Take an oxide film 1.5 nm thick, with electrons tunnelling through it. One experiment is static: compare the currents through films of different thickness, and you get $\kappa$, the rate at which the amplitude decays. The other shakes the barrier height gently and slowly, by $V_1\cos\omega t$, and looks for electrons that come out with energy shifted by $\pm\hbar\omega$. Relative to the main wave, each of these sidebands has amplitude $V_1\tau/2\hbar$, which defines a time $\tau$. A current and a clock: what do they have to do with each other?

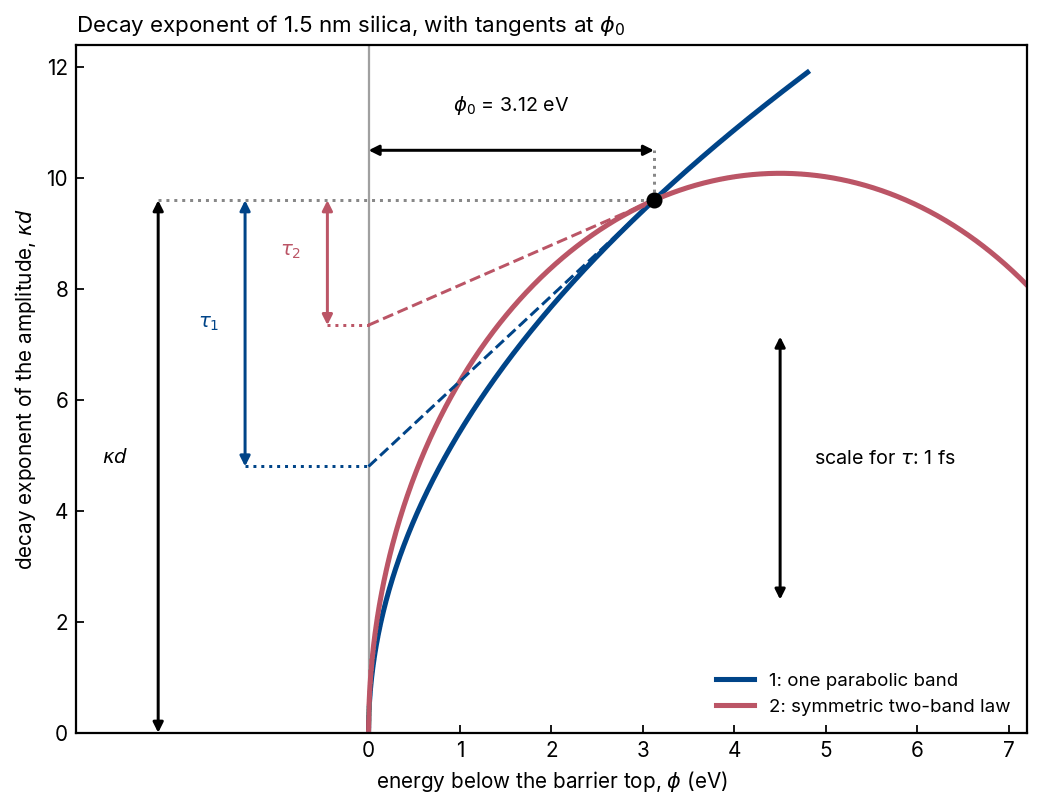

Start at the black dot. Its height is the static result, the decay exponent $\kappa d$. Shaking the barrier moves us a little left and right along the curve, so the sidebands feel the slope there:

$$\tau=\hbar\,\frac{d(\kappa d)}{d\phi}.$$

Follow the blue dashed tangent from the dot back to the vertical line at zero. It drops by about 4.8 over 3.12 eV, a slope of 1.54 per eV. Multiply by $\hbar=0.658$ eV fs and you have 1.01 fs. Check it against the scale bar on the right.

Now hold the blue arrow against the long black one. The fraction you see is the power of $\phi$ in the blue law: for any power law, the tangent drops by exactly that fraction of the height. So if you trust a single parabolic band, the leakage current and the barrier height already give you the time, with no shaking needed.

The salmon curve goes through the same dot. Here the decaying state joins a conduction band to a mirror-image valence band, and the shaking moves both together. A static measurement at this energy can't tell the two curves apart. The slopes can: the blue arrow is 2.1 times as long as the salmon one.

Both curves are model laws, and real silica need not follow either. The slope also leaves out the two interfaces, which can shift the blue time by about 10%. You remove them the way you did for $\kappa$, by comparing thicknesses. Each added layer of film lengthens $\tau$, while the interfaces stay as they were. So in thick enough films, the growth of $\tau$ per nanometre gives you the film's slope alone, and the factor of 2.1 is back.

Last, slide the dot along the salmon curve in your mind until its tangent lies flat. There the film's contribution to $\tau$ vanishes, although the decay is at its strongest. Read off that energy and double it: that's the band gap of this model. Go further right, and raising the bands lets *more* electrons through, because the valence band is now the nearer one.

So the static experiment gives you a height, and the shaken one gives you a slope. Any band law you fit to the height also predicts the slope, and the sidebands put that prediction to the test.